Dear colleague,

When the two electrons of Li⁺ meet at a distance $R$ from the nucleus, the Schrödinger equation links the Taylor coefficients of their wavefunction by a recurrence. I will show it to you in a model with two partial waves, and then derive the relations that carry over to the ion.

**The pair and the nucleus.** I use atomic units, a nonrelativistic Hamiltonian and a fixed point nucleus of charge $Z=3$. Put $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, with angle $\theta$ between them. The reduced mass is $\mu=1/2$, and

$$H=-\nabla_r^2-\tfrac14\nabla_R^2+\frac1r-\frac{Z}{|\mathbf R+\mathbf r/2|}-\frac{Z}{|\mathbf R-\mathbf r/2|}.$$

For $r<2R$, expand both attractions in Legendre polynomials $P_L(\cos\theta)$. The odd terms cancel, leaving

$$-\frac{2Z}{R}\sum_{L\ \mathrm{even}}\left(\frac{r}{2R}\right)^LP_L=-\frac{2Z}{R}-qr^2P_2-\dots,\qquad q=\frac{Z}{2R^3}.\tag{1}$$

**The model.** A singlet is spatially even in $\mathbf r$, so its relative angular momenta $l$ are even. Keep the lowest two, $\psi=s(r)+d(r)P_2$. Clamp $\mathbf R$ by dropping $\nabla_R^2$, and assume the energy $E=-2Z/R$, which cancels the constant in (1). Let the quadrupole act on $s$; drop its action on $d$ and all higher multipoles. Then

$$s''+\frac2r s'=\frac sr,\qquad d''+\frac2r d'-\frac{6d}{r^2}=\frac dr-qr^2s.\tag{2}$$

I require regularity at $r=0$, set $s(0)=1$, and impose no condition at large $r$.

Without the source term, $\sqrt r\,s$ and $\sqrt r\,d$ obey modified Bessel equations of orders 1 and 5 in the variable $2\sqrt r$. To include the source, write the first equation as $(r^2s')'=rs$. Using it repeatedly, you find that $u=r^4s'$ satisfies

$$u''+\frac2r u'-\frac{6u}{r^2}-\frac ur=7r^2s.$$

Hence $-qu/7$ is a particular solution for $d$, and

$$s=\frac{I_1(2\sqrt r)}{\sqrt r},\qquad d=120\,b\,\frac{I_5(2\sqrt r)}{\sqrt r}-\frac q7\,r^3I_2(2\sqrt r),$$

with a free constant $b$. Write $s=\sum_k s_kr^k$ and $d=r^2\sum_k d_kr^k$. The series $I_\nu(2\sqrt r)=\sum_j r^{j+\nu/2}/[j!\,(j+\nu)!]$ gives

$$s_k=\frac1{k!\,(k+1)!},\qquad d_k=\frac{120\,b}{k!\,(k+5)!}-\frac q7\,\frac{k(k-1)}{(k!)^2}.$$

With coefficients of negative index set to zero, here and below, these satisfy

$$k(k+1)s_k=s_{k-1},\qquad k(k+5)d_k=d_{k-1}-qs_{k-2}.\tag{3}$$

Take $R$ = 0.8 bohr, so that $q$ = 2.930 and the model energy is −7.50 hartree. With an assumed $b$ = 0.1, the model's coefficients are:

| Power $r^n$ | $s_n$ | $d_{n-2}$ |
|---|---|---|
| 0 | 1 | 0 |
| 1 | 0.5000 | 0 |
| 2 | 0.08333 | 0.1000 |
| 3 | 0.006944 | 0.01667 |
| 4 | 3.472 × 10⁻⁴ | −0.2081 |
| 5 | 1.157 × 10⁻⁵ | −0.06970 |

**The general statement.** Let a pair have reduced mass $\mu$ and a central potential $V=\sum_{a\ge-1}C_ar^a$, and take $\psi=Y_{lm}\sum_{k\ge0}f_kr^{l+k}$. Since

$$\nabla_r^2\left(r^{l+k}Y_{lm}\right)=k(k+2l+1)\,r^{l+k-2}Y_{lm},$$

matching powers in $\nabla_r^2\psi=2\mu(V-E)\psi$ gives

$$k(k+2l+1)f_k=2\mu\sum_{a\ge-1}(C_a-E\delta_{a0})f_{k-2-a}.$$

This leaves $f_0$ free. At $k=1$ it is Kato's cusp condition, $f_1/f_0=\mu C_{-1}/(l+1)$, which gives the ratios $s_1/s_0=1/2$ and $d_1/d_0=1/6$ of the table.

Now add other particles, none at the pair's centre of mass, and take $\psi$ to have an expansion $\sum f_k^{lm}r^{l+k}Y_{lm}$ whose coefficients depend on the remaining coordinates. The $C_a$ become operators, and the same matching gives

$$k(k+2l+1)f_k^{lm}=2\mu\sum_{a,l',m'}\langle lm|C_a-E\delta_{a0}|l'm'\rangle\,f^{l'm'}_{k+l-l'-2-a},\tag{4}$$

where the brackets integrate over the direction of $\mathbf r$. By the triangle and parity rules, a multipole of rank $L$ couples $l$ to $l'=|l-L|,|l-L|+2,\dots,l+L$. For an electron pair, the cancellation in (1) holds for each outside charge, so only even $L$ occur.

For Li⁺,

$$C_{-1}=1,\qquad C_0=-\tfrac14\nabla_R^2-\frac{2Z}{R},\qquad C_1=C_3=0,\qquad C_2=-qP_2.$$

The model's recurrence (3) is (4) in the basis $P_0,P_2$, with $C_0-E=0$ and the single coupling from $s$ to $d$. The dropped couplings start at $r^4$ in the Schrödinger equation, so they enter $\psi$ no earlier than $r^6$. The table therefore also holds for the clamped pair in the full nuclear attraction, at the same $E$, $s_0$ and $d_0$.

The d wave starts out positive, following its free part, which grows as $r^2$, and then changes sign as the negative part driven by the nuclear quadrupole, which starts at $r^4$, takes over. The plot shows the model's $d(r)$ and these two parts for $R$ = 0.8 bohr, $b$ = 0.1 and $s_0=1$. The four tabulated terms, which the model shares with the clamped pair in the full attraction, follow the model's solution closely and begin to depart from it only near the right edge.

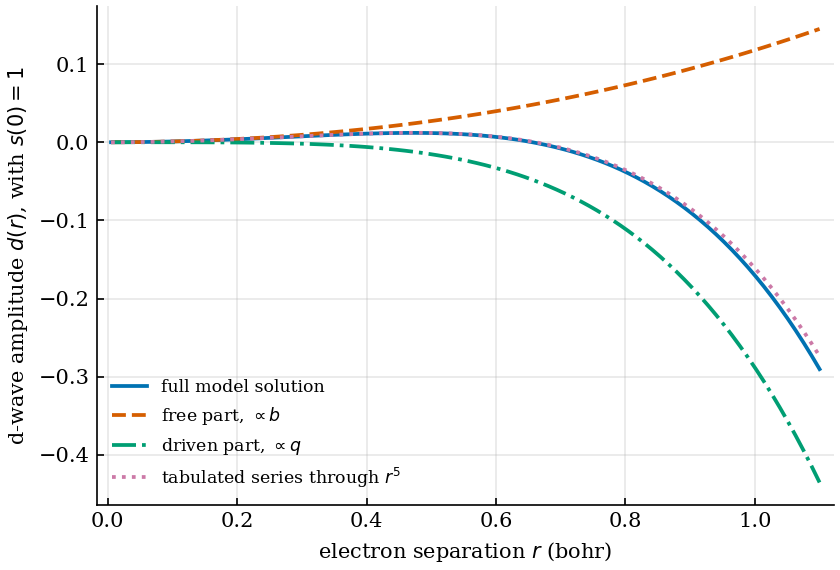

**What carries over to the ion.** Release $\mathbf R$ and take a singlet S state of any energy. It depends on $R$, $r$ and $\theta$, so $s_k$ and $d_k$ become functions of $R>0$. On the coefficient of $P_l$, the operator $C_0-E$ acts as

$$W_l=-\frac14\left(\partial_R^2+\frac2R\partial_R-\frac{l(l+1)}{R^2}\right)-\frac{2Z}{R}-E.$$

For $k=1,2,3$, equation (4) reads

$$2s_1=s_0,\qquad 6s_2=s_1+W_0s_0,\qquad 12s_3=s_2+W_0s_1,$$

$$6d_1=d_0,\qquad 14d_2=d_1+W_2d_0-qs_0,\qquad 24d_3=d_2+W_2d_1-qs_1.$$

The cusp ratios do not depend on $R$, so $W_0s_1=W_0s_0/2$ and $W_2d_1=W_2d_0/6$. Eliminating $W_0s_0$ and $W_2d_0$ removes both the energy and the centre-of-mass motion:

$$48s_3=16s_2-s_0,\qquad 10d_2-\frac{d_0}{12}-72d_3=\frac{Z}{2R^3}\,s_0.\tag{5}$$

The model obeys both conditions. Each side of the first equals $1/3$, and the tabulated coefficients make the left side of the second 2.930, equal to $qs_0$.

In the ion, (5) shows that $d_0$, $d_2$ and $d_3$ cannot all vanish wherever the amplitude $s_0$ for the electrons to meet is nonzero. The nucleus forces a d wave on the pair, and from these four coefficients you can read $Z/(2R^3)$ without knowing the energy.